# Periodic occupancy of a two-state defect under alternating stress

A gate-oxide defect that charges during stress and discharges during relaxation settles, under a periodic gate signal, into a repeating cycle. This tutorial derives the occupancy at both ends of that cycle, its limit for short periods, and a bound on the distance from that limit. The derivation is then applied to a model pull-up transistor in an SRAM cell.

## 1. Premises and conventions

The transistor is a p-channel device. Its gate signal has the period $T=t_s+t_r$: a stress phase of length $t_s>0$ is followed by a relaxation phase of length $t_r>0$. The duty is $D=t_s/T$, so that $t_s=DT$ and $t_r=(1-D)T$. The frequency is $1/T$.

The derivation uses these premises:

1. The defect has two states, empty and charged. "Charged" means that it holds a captured hole.
2. During stress, an empty defect captures a hole with the constant probability per unit time $1/\tau_c$. Emission is absent.
3. During relaxation, a charged defect emits its hole with the constant probability per unit time $1/\tau_e$. Capture is absent.
4. The gate switches instantaneously, and switching itself does not change the state of the defect.
5. The times $\tau_c$ and $\tau_e$ are positive and finite, and they do not depend on $T$ or $D$. Temperature and the two gate voltages are held fixed.

Let $f(t)$ be the probability that the defect is charged. For a set of independent defects with the same two times, $f$ is also the expected charged fraction. Two dimensionless numbers describe the signal as the defect experiences it:

$$a=\frac{t_s}{\tau_c}=\frac{DT}{\tau_c},\qquad b=\frac{t_r}{\tau_e}=\frac{(1-D)T}{\tau_e}.$$

## 2. Evolution within each phase

**Stress.** In a short interval $dt$, the defect becomes charged if it is empty, with probability $1-f$, and then captures, with probability $dt/\tau_c$. By premise 2 no reverse event occurs. Hence

$$\frac{df}{dt}=\frac{1-f}{\tau_c}.$$

The empty probability $1-f$ therefore obeys $d(1-f)/dt=-(1-f)/\tau_c$, which is exponential decay. If the phase starts with occupancy $f_0$, then after a time $t$ within the phase

$$f(t)=1-(1-f_0)\,e^{-t/\tau_c}.$$

At the end of the phase, $t=t_s$ and the exponential equals $e^{-a}$.

**Relaxation.** The defect becomes empty if it is charged, with probability $f$, and then emits, with probability $dt/\tau_e$. Hence

$$\frac{df}{dt}=-\frac{f}{\tau_e},\qquad f(t)=f_0\,e^{-t/\tau_e}.$$

At the end of the phase, the starting occupancy has been multiplied by $e^{-b}$.

## 3. From one period to the next

Let $x_n$ be the occupancy at the end of the $n$-th stress phase. The following relaxation reduces it to $x_ne^{-b}$. This value is the starting point of the next stress phase, so

$$x_{n+1}=1-\left(1-x_ne^{-b}\right)e^{-a}
=1-e^{-a}+e^{-(a+b)}x_n .$$

A periodic solution repeats after each period. Its occupancy $P$ at the end of stress must satisfy $x_{n+1}=x_n=P$:

$$P\left[1-e^{-(a+b)}\right]=1-e^{-a}.$$

Since $a+b>0$, the bracket is positive and may be divided out:

$$\boxed{P=\frac{1-e^{-a}}{1-e^{-(a+b)}}}$$

The equation is linear with a nonzero coefficient, so this periodic solution is unique.

**Approach to the cycle.** Subtracting the equation for $P$ from the recurrence removes the constant term:

$$x_{n+1}-P=e^{-(a+b)}(x_n-P).$$

The deviation shrinks by the same factor in each period. Every initial occupancy therefore leads to the same cycle. For a defect that is empty before the first stress phase, $x_1=1-e^{-a}=P[1-e^{-(a+b)}]$. Repeated use of the deviation equation then gives

$$x_n=P\left[1-e^{-n(a+b)}\right].$$

The relative shortfall after $n$ periods is $e^{-n(a+b)}$. To bring it down to at most $\varepsilon$, with $0<\varepsilon<1$, requires

$$n\ge\frac{\ln(1/\varepsilon)}{a+b}.$$

## 4. The other end of the cycle

The occupancy at the end of relaxation is $Q=Pe^{-b}$. Multiplying the numerator and denominator by $e^{a+b}$ gives

$$Q=\frac{e^{a}-1}{e^{a+b}-1}.$$

The periodic occupancy rises from $Q$ to $P$ during stress and falls from $P$ to $Q$ during relaxation. Its swing can be written from either phase:

$$P-Q=(1-Q)(1-e^{-a})=P(1-e^{-b}).$$

The first form is the probability gained by capture. The second is the probability lost by emission. Their equality is the balance condition of the cycle. Inserting $P$ into the second form gives

$$P-Q=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-(a+b)}} .$$

**Mean over a period.** The rate equations also give the time average $\bar f$ without a new solution. Integrating the stress equation over its phase yields

$$P-Q=\frac{1}{\tau_c}\left(t_s-\int_{\rm stress}f\,dt\right),
\qquad
\int_{\rm stress}f\,dt=t_s-\tau_c(P-Q).$$

Integrating the relaxation equation yields

$$\int_{\rm relax}f\,dt=\tau_e(P-Q).$$

The sum of the two integrals, divided by $T$, is

$$\bar f=D+\frac{\tau_e-\tau_c}{T}(P-Q).$$

The end-of-stress occupancy $P$, the end-of-relaxation occupancy $Q$ and the mean $\bar f$ are thus three different quantities. A comparison between signals must use the same one throughout.

## 5. The short-period limit

Now let $T$ tend to zero at fixed $D$, $\tau_c$ and $\tau_e$. Both $a$ and $b$ then tend to zero in proportion to $T$, so their ratio stays fixed. Define

$$g(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xu}\,du,\qquad x>0.$$

The periodic occupancy becomes

$$P=\frac{a}{a+b}\,\frac{g(a)}{g(a+b)}.$$

Since $g(x)\to1$ as $x\to0$, the second fraction tends to 1. The limit is

$$\boxed{F_0=\frac{a}{a+b}=\frac{D\tau_e}{D\tau_e+(1-D)\tau_c}}$$

The second form follows by inserting $a$ and $b$ and cancelling $T$. It shows that the limit is independent of frequency at fixed duty. Because $Q=Pe^{-b}$ and $b\to0$, the occupancy at the end of relaxation has the same limit. So does the mean $\bar f$, because the occupancy stays between $Q$ and $P$ throughout the cycle.

The limit has a direct rate interpretation. Rearranging $F_0$ gives

$$(1-F_0)\frac{D}{\tau_c}=F_0\frac{1-D}{\tau_e}.$$

The left side is the capture rate weighted by the fraction of time in stress. The right side is the emission rate weighted by the fraction of time in relaxation. The short-period defect thus has the steady occupancy set by these two duty-weighted rates.

## 6. How a finite period changes the result

### First correction

For small $x$, $g(x)=1-x/2+O(x^2)$. The quotient $g(a)/g(a+b)$ is therefore $1+b/2+O(T^2)$, and

$$P=F_0\left[1+\frac b2+O(T^2)\right].$$

Multiplication by $e^{-b}=1-b+O(T^2)$ gives

$$Q=F_0\left[1-\frac b2+O(T^2)\right].$$

To first order in $T$, the two ends lie symmetrically about $F_0$.

### Ordering at every period

The integrand $e^{-xu}$ decreases with $x$ for every $u>0$, so $g$ decreases. From $a<a+b$ it follows that $g(a)>g(a+b)$ and hence $P>F_0$.

For the lower end, define

$$h(x)=\frac{e^x-1}{x}=\int_0^1e^{xu}\,du .$$

This function increases with $x$. Since $Q=F_0\,h(a)/h(a+b)$, it follows that $Q<F_0$. Together,

$$Q<F_0<P$$

for every positive period.

### Direction of the change

At fixed duty, both $a$ and $b$ are proportional to $T$. Differentiating $\ln P$ gives

$$\frac{d\ln P}{d\ln T}
=\frac{a}{e^a-1}-\frac{a+b}{e^{a+b}-1}
=\frac1{h(a)}-\frac1{h(a+b)}>0.$$

The end-of-stress occupancy therefore rises as the frequency falls. In the long-period limit all exponentials $e^{-a}$, $e^{-b}$ and $e^{-(a+b)}$ vanish, so $P\to1$ and $Q\to0$.

### A sufficient condition for frequency independence

Because $F_0$ lies between $Q$ and $P$, the distance of either end from $F_0$ is smaller than $P-Q$. The two forms of the swing in Section 4 bound that difference. With $0<Q<P<1$ and $1-e^{-x}<x$ for $x>0$,

$$P-Q<a\quad\text{and}\quad P-Q<b.$$

Therefore

$$|P-F_0|<\min(a,b),\qquad |Q-F_0|<\min(a,b).$$

It is sufficient that one of the two phases be short compared with its own time constant. For an allowed absolute deviation $\delta$, the condition $\min(a,b)\le\delta$ becomes

$$T\le\delta\,\max\left(\frac{\tau_c}{D},\frac{\tau_e}{1-D}\right).$$

## 7. The two pull-up transistors of an SRAM cell

An SRAM cell contains two cross-coupled inverters. In the model, each storage node is either at ground or at the supply voltage. Each p-channel pull-up has its source at the supply, and its gate is connected to the opposite storage node. A low gate node puts the full supply voltage between source and gate, which is the stress phase. A high gate node makes this voltage zero, which is the relaxation phase.

The two storage nodes are complementary. If one pull-up is stressed for the fraction $D$ of each period, the other is stressed for the fraction $1-D$. To compare them, assign one defect with the same $\tau_c$ and $\tau_e$ to each transistor.

The comparison is simplest in terms of the odds, the charged probability divided by the empty probability. In the short-period limit, the more heavily stressed transistor has

$$\frac{F_0}{1-F_0}=\frac ab=\frac{D}{1-D}\,\frac{\tau_e}{\tau_c}.$$

For the other transistor, $D$ and $1-D$ change places. Let $F_0'$ be its limit. Dividing the two odds removes both time constants:

$$\frac{F_0/(1-F_0)}{F_0'/(1-F_0')}=\left(\frac{D}{1-D}\right)^2.$$

The duty alone fixes this ratio, under the stated premise of equal time constants.

## 8. Numerical illustration: a pull-up at 90 percent duty

Consider a model cell whose stored bit repeats with a period of 10 ms. One pull-up is stressed for 90 percent of each period. Its defect has the assumed capture time $\tau_c$ = 20 ms and the assumed emission time $\tau_e$ = 5 ms. A captured hole increases the magnitude of the threshold voltage by an assumed step of 4 mV. All results below belong to this model.

**Phase lengths.** The stress phase lasts 9 ms and the relaxation phase 1 ms. Therefore

- $a$ = 0.450
- $b$ = 0.200

**Cycle.** The boxed result of Section 3 gives $P$ = 0.7582 at the end of stress. Multiplication by $e^{-b}$ gives $Q$ = 0.6207 at the end of relaxation. The mean over the period is $\bar f$ = 0.6938, while the short-period limit is $F_0$ = 0.6923.

**Threshold shift.** The expected shift is the step multiplied by the occupancy. It is 3.03 mV at the end of stress and 2.48 mV at the end of relaxation. In a single device, this defect contributes either zero or the full step at any instant.

**Settling.** Starting from an empty defect, the relative shortfall of the end-of-stress occupancy first falls to 1 percent or less after 8 periods, or 80 ms.

**Frequency.** Keeping the duty and both time constants fixed while changing the period gives:

| Period (ms) | $a$ | $b$ | End of stress, $P$ | End of relaxation, $Q$ |
|---:|---:|---:|---:|---:|
| 0.01 | 4.50 × 10⁻⁴ | 2.00 × 10⁻⁴ | 0.6924 | 0.6922 |
| 1 | 0.0450 | 0.0200 | 0.6992 | 0.6854 |
| 10 | 0.450 | 0.200 | 0.7582 | 0.6207 |
| 100 | 4.50 | 2 | 0.9904 | 0.1340 |

As the period shortens, $P$ falls and $Q$ rises toward their common limit 0.6923. For an allowed absolute deviation of 0.01, the sufficient condition of Section 6 is a period of at most 0.500 ms.

The two ends of the cycle separate from their common limit $F_0$ as the period grows, with $P$ rising toward 1 and $Q$ falling toward 0. The curves show both occupancies against the period $T$ at a fixed duty of 90 percent, with $\tau_c$ = 20 ms and $\tau_e$ = 5 ms.

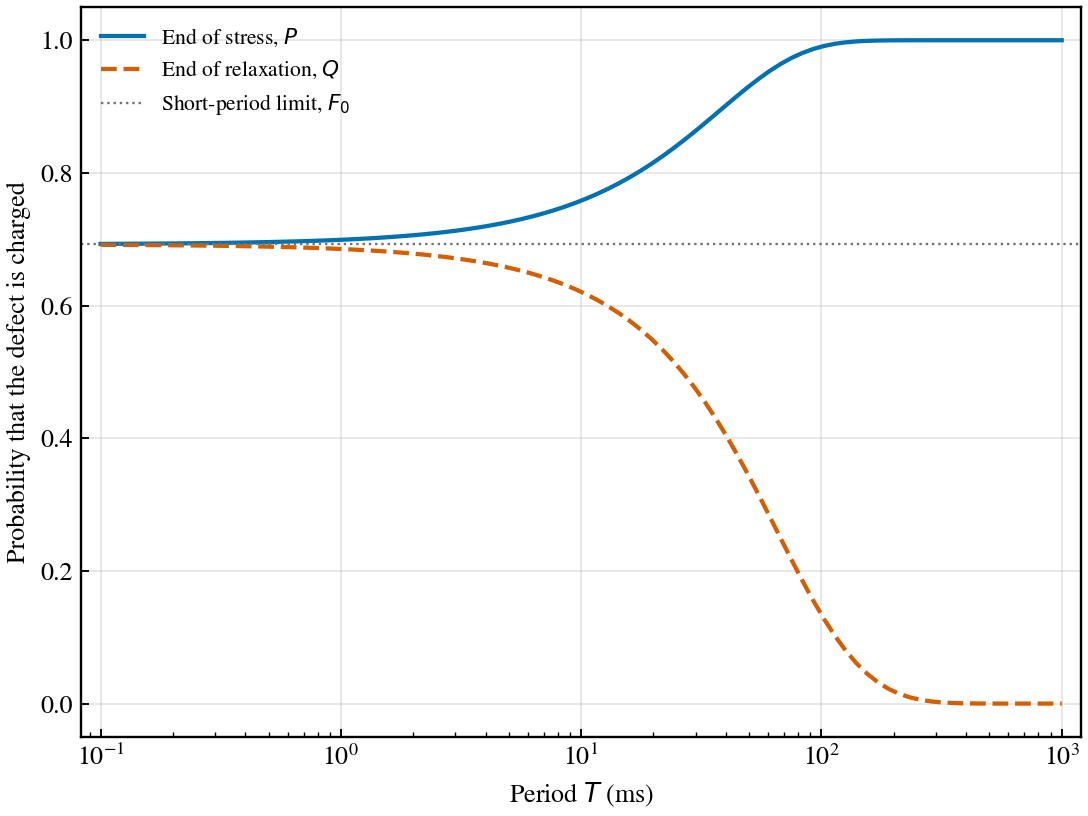

**Opposite pull-up.** With the same assumed times, the short-period occupancy of the defect in the other transistor is 0.0270. The odds of finding the defect charged differ between the two transistors by a factor of 81, as the square law of Section 7 requires. At the original period of 10 ms, the opposite defect reaches an occupancy of 0.0579 at the end of its own stress phase, compared with 0.7582 for the more heavily stressed transistor.